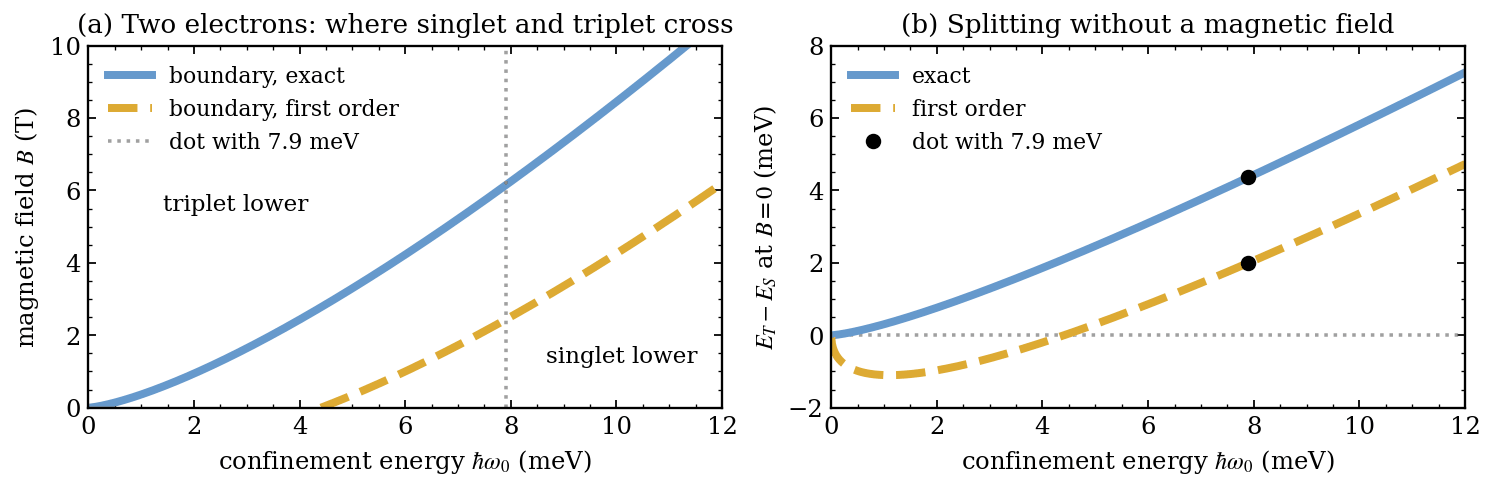

How much does a magnetic field work against the triplet that it eventually favours? Take the model dot with $\hbar\omega_0=7.9$ meV: two electrons in a parabolic, two-dimensional well, with effective mass $0.0665\,m_0$ and $g=-0.42$.

On the solid curves, read the splitting at zero field in (b), $4.4\pm0.1$ meV, and the crossing field in (a), $6.1\pm0.1$ T.

The triplet carries one unit of orbital angular momentum and a spin aligned by the field. Together these lower it relative to the singlet by

$$\mu_B\left(\frac{1}{0.0665}+0.42\right)=0.895\ \text{meV/T},$$

where $\mu_B$ is the Bohr magneton. At the crossing that makes $0.895\times6.1=5.5\pm0.1$ meV, more than the gap it had to close. The field must therefore have widened the gap by

$$5.5-4.4=1.1\pm0.2\ \text{meV}.$$

The cause is magnetic squeezing, which raises the effective confinement to

$$\sqrt{7.9^2+(0.870\times6.1)^2}\approx9.5\ \text{meV},$$

with $0.870$ meV/T the orbital part alone. Panel (b) offers a check: at 9.5 meV the solid curve stands near 5.5 meV, as required.

Without squeezing, the levels would cross at $4.4/0.895\approx4.9$ T. The boundary compares only these two states; triplets and singlets of higher angular momentum are left out.

Timing: a run of the calculation behind this took 0.04 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
